\section*{Appendix: Through-thickness resistance of a bond layer with flat voids}

\subsection*{Premises and conventions}

A bond layer occupies $0<z<L$ and has cross-section $A$, with $z$ normal to the bond plane. Its matrix has a uniform, isotropic thermal conductivity $k$. In a sintered metal the fine porosity is counted as part of this matrix, so $k$ already includes it. The lower and upper faces are isothermal at $T_{\mathrm b}$ and $T_{\mathrm t}$, the side walls are insulated, and a steady heat current $Q>0$ flows in the $+z$ direction. With $\Delta T=T_{\mathrm b}-T_{\mathrm t}$, the effective conductivity $k_{\mathrm{eff}}$ is defined by
\begin{equation}
R=\frac{\Delta T}{Q}=\frac{L}{k_{\mathrm{eff}}A}.
\label{eq:def}
\end{equation}

The layer contains $N$ equal voids per unit volume. Each is an oblate spheroid with radius $a$ in the bond plane and half-thickness $c<a$ along $z$. The voids are closed, touch neither the faces nor the side walls, and carry no heat. A penny-shaped void is the limit $c\to0$ at fixed $a$ and $N$.

The voids are dilute in this sense: as $N\to0$, the surface temperature of a void, measured from its mean, tends to that of a lone void in an unbounded matrix carrying the uniform flux $Q/A$. The result is therefore sought to first order in $N$.

\subsection*{Resistance in terms of void surface temperatures}

In the matrix region $\Omega$ the heat flux is $\mathbf q=-k\nabla T$, with $\nabla\cdot\mathbf q=0$. Hence $\nabla\cdot(z\mathbf q)=q_z$. The flux through the void surfaces and side walls vanishes, and $z=0$ on the lower face, so the divergence theorem leaves the upper face alone:
\begin{equation}
\int_\Omega q_z\,dV=LQ .
\label{eq:flux}
\end{equation}

Let $\mathbf n$ be the unit normal pointing from void $i$, with surface $S_i$, into the matrix. The side walls have no normal component along $z$. The divergence theorem applied to $T\hat{\mathbf z}$ gives
\begin{equation}
\int_\Omega \frac{\partial T}{\partial z}\,dV
=-A\,\Delta T-\sum_i\oint_{S_i}T\,n_z\,dS .
\label{eq:grad}
\end{equation}
Multiplying \eqref{eq:grad} by $-k$ and equating it to \eqref{eq:flux} yields
\begin{equation}
A\,\Delta T=\frac{QL}{k}+\sum_i M_i,\qquad
M_i=-\oint_{S_i}T\,n_z\,dS .
\label{eq:sum}
\end{equation}
A constant added to $T$ leaves $M_i$ unchanged, because $\oint n_z\,dS=0$ on a closed surface. What remains is to find $M$ for a lone void.

\subsection*{Temperature around a lone void}

Place the origin at the centre of the void and let $\rho$ be the distance from its axis. Far away, $T\to T_0-Gz$ with
\begin{equation}
G=\frac{Q}{kA}.
\label{eq:G}
\end{equation}
Oblate spheroidal coordinates $\zeta\ge0$ and $-1\le\mu\le1$ are defined by
\begin{equation}
z=b\,\zeta\mu,\qquad
\rho=b\sqrt{(1+\zeta^2)(1-\mu^2)} .
\label{eq:coord}
\end{equation}
The void surface is $\zeta=s$, where
\begin{equation}
c=bs,\qquad a=b\sqrt{1+s^2},\qquad b=\sqrt{a^2-c^2}.
\label{eq:axes}
\end{equation}
The scale factors of these orthogonal coordinates are
\begin{equation}
h_\zeta=b\sqrt{\frac{\zeta^2+\mu^2}{1+\zeta^2}},\quad
h_\mu=b\sqrt{\frac{\zeta^2+\mu^2}{1-\mu^2}},\quad
h_\varphi=b\sqrt{(1+\zeta^2)(1-\mu^2)} .
\end{equation}
Since $h_\mu h_\varphi/h_\zeta=b(1+\zeta^2)$ and $h_\zeta h_\varphi/h_\mu=b(1-\mu^2)$, Laplace's equation for an axially symmetric field reads
\begin{equation}
\frac{\partial}{\partial\zeta}\left[(1+\zeta^2)\frac{\partial T}{\partial\zeta}\right]
+\frac{\partial}{\partial\mu}\left[(1-\mu^2)\frac{\partial T}{\partial\mu}\right]=0 .
\label{eq:laplace}
\end{equation}

The imposed term $-Gz$ is proportional to $\mu\zeta$. Inserting the form $\mu F(\zeta)$ into \eqref{eq:laplace} gives
\begin{equation}
\left[(1+\zeta^2)F'\right]'=2F .
\label{eq:ode}
\end{equation}
One solution is $F=\zeta$. A second is
\begin{equation}
f(\zeta)=1-\zeta\,\mathrm{arccot}\,\zeta,\qquad
\mathrm{arccot}\,\zeta=\frac{\pi}{2}-\arctan\zeta .
\label{eq:f}
\end{equation}
To verify it, differentiate:
\begin{equation}
f'=-\mathrm{arccot}\,\zeta+\frac{\zeta}{1+\zeta^2},\qquad
(1+\zeta^2)f'=\zeta-(1+\zeta^2)\,\mathrm{arccot}\,\zeta .
\label{eq:fp}
\end{equation}
The derivative of the last expression is $1-2\zeta\,\mathrm{arccot}\,\zeta+1=2f$, as \eqref{eq:ode} requires. For large $\zeta$, $f\to1/(3\zeta^2)$, so this solution decays away from the void. The temperature is thus
\begin{equation}
T=T_0-Gb\,\mu\left[\zeta+B f(\zeta)\right].
\label{eq:T}
\end{equation}

No heat crosses $\zeta=s$, so $1+Bf'(s)=0$. With \eqref{eq:fp},
\begin{equation}
\frac1B=\mathrm{arccot}\,s-\frac{s}{1+s^2}.
\label{eq:B}
\end{equation}
This solution is unique among those whose disturbance decays at least as $1/r$, with gradient at least as $1/r^2$, where $r$ is the distance from the void centre. Indeed, the difference $w$ of two such solutions has zero normal derivative on the void. Green's first identity then gives $\int|\nabla w|^2dV=0$, the integral over a distant sphere tending to zero, so $w$ is constant and, by decay, zero.

\subsection*{Surface integral and effective conductivity}

From \eqref{eq:B}, $s\,\mathrm{arccot}\,s=s/B+s^2/(1+s^2)$. The bracket in \eqref{eq:T} at the void surface becomes
\begin{equation}
s+B\left(1-\frac{s}{B}-\frac{s^2}{1+s^2}\right)=\frac{B}{1+s^2}.
\label{eq:surface}
\end{equation}
On the upper half of the surface $n_z\,dS$ projects to $2\pi\rho\,d\rho$, and $\mu=\sqrt{1-\rho^2/a^2}$ by \eqref{eq:coord} and \eqref{eq:axes}. On the lower half both $\mu$ and $n_z$ change sign, so the two halves contribute equally:
\begin{equation}
M=\frac{GbB}{1+s^2}\;2\int_0^a\sqrt{1-\frac{\rho^2}{a^2}}\;2\pi\rho\,d\rho
=\frac{GbB}{1+s^2}\,\frac{4\pi a^2}{3}
=\frac{4\pi}{3}\,G\,b^3B .
\label{eq:M}
\end{equation}
The last step uses $a^2=b^2(1+s^2)$.

There are $NAL$ voids in the layer. Inserting \eqref{eq:M} and \eqref{eq:G} into \eqref{eq:sum}, then dividing by $AQ$, gives
\begin{equation}
R=\frac{L}{kA}\left(1+\frac{4\pi}{3}N b^3B\right),
\qquad
\frac{k}{k_{\mathrm{eff}}}=1+\frac{4\pi}{3}N b^3B ,
\label{eq:general}
\end{equation}
to first order in $N$.

The limit of a sphere checks the factors. As $c\to a$, $s\to\infty$. The expansions $\mathrm{arccot}\,s=1/s-1/(3s^3)+\dots$ and $s/(1+s^2)=1/s-1/s^3+\dots$ give $B\to 3s^3/2$. Since $bs=c$, the added term becomes $\tfrac32$ times the void volume fraction, which is Maxwell's dilute result for insulating spheres.

\subsection*{Limit of vanishing void volume}

The void volume fraction is
\begin{equation}
\phi=\frac{4\pi}{3}N a^2c ,
\end{equation}
which tends to zero with $c$. In the same limit $s\to0$, $b\to a$ and, from \eqref{eq:B}, $B\to2/\pi$. Equation \eqref{eq:general} then becomes
\begin{equation}
\boxed{\;\frac{k}{k_{\mathrm{eff}}}=1+\frac{8}{3}N a^3
\quad\text{to first order in } N a^3\;}
\label{eq:result}
\end{equation}
The added resistance survives because a temperature step remains across the closed-up void. By \eqref{eq:T} and \eqref{eq:surface}, the lower side is hotter than the upper side by
\begin{equation}
T_--T_+=\frac{4G}{\pi}\sqrt{a^2-\rho^2},
\qquad
\int_0^a(T_--T_+)\,2\pi\rho\,d\rho=\frac{8}{3}Ga^3 .
\label{eq:jump}
\end{equation}

With $x=8Na^3/3$, the identity
\begin{equation}
\frac{1}{1+x}=1-x+\frac{x^2}{1+x}
\end{equation}
shows that $k_{\mathrm{eff}}/k=1-x$ is the same result at first order. The derivation carries over to electric current when $T$, $Q$ and $k$ are replaced by the electric potential, the current and the electrical conductivity, with the corresponding boundary conditions.

\subsection*{Numerical illustration: a model sintered silver layer}

Consider a model sintered silver die attach with drying cracks of radius $a=2$~\textmu m, all parallel to the bond plane. The following parameters are assumed: crack density $N=0.002$~\textmu m$^{-3}$, crack half-thickness $c=0.02$~\textmu m, matrix conductivity $k=200$~W/(m\,K), layer thickness $L=50$~\textmu m and bond area $A=25$~mm$^2$. The mean spacing $N^{-1/3}$ is 7.94~\textmu m, larger than the crack diameter, and $Na^3=0.0160$.

Equation \eqref{eq:result} gives
\begin{equation}
\frac{8}{3}Na^3=0.0427,\qquad \frac{k}{k_{\mathrm{eff}}}=1.043.
\end{equation}
The thermal resistance of the layer rises from 10.00~mK/W without cracks to 10.43~mK/W with them. The cracks occupy 0.0670~\% of the volume but add 4.27~\% to the resistance. Keeping their finite thickness through \eqref{eq:general} changes the added fraction from 0.04267 to 0.04321. These values are those of the model layer with its assumed parameters.

The added resistance $k/k_{\mathrm{eff}}-1$ from \eqref{eq:general} is compared with the void volume fraction $\phi$ as the half-thickness $c$ varies, with $a=2$~\textmu m and $N=0.002$~\textmu m$^{-3}$ held fixed. As the voids flatten, $\phi$ falls to zero, but the added resistance tends to the crack limit of 4.27~\%.

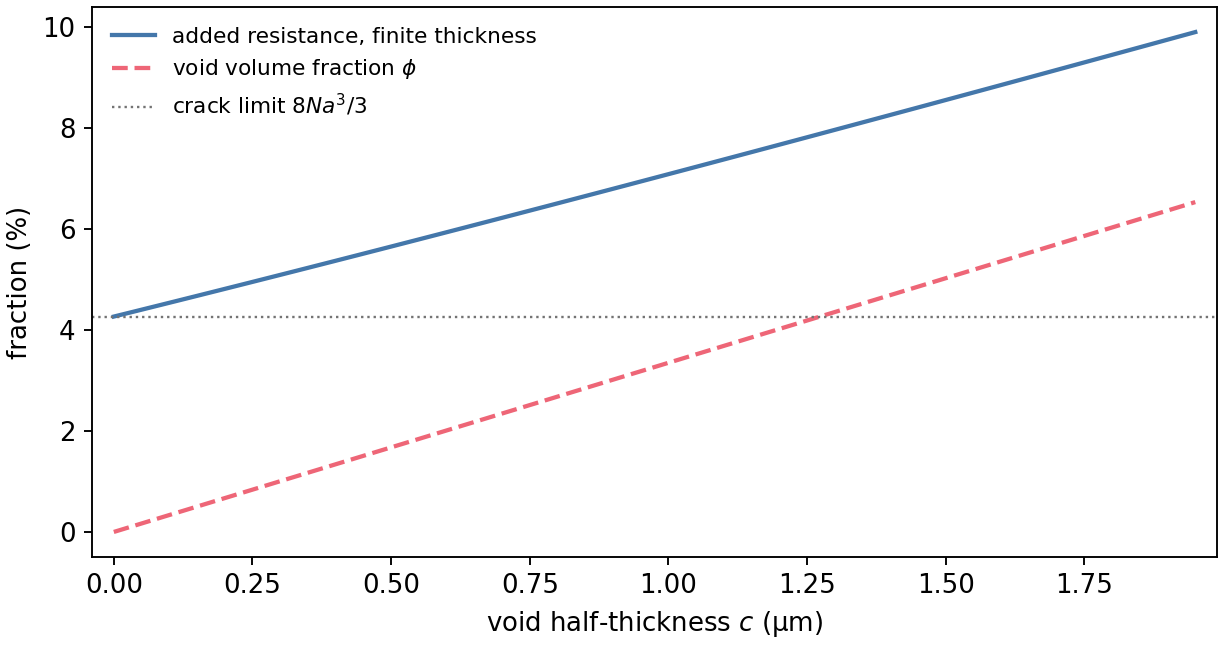

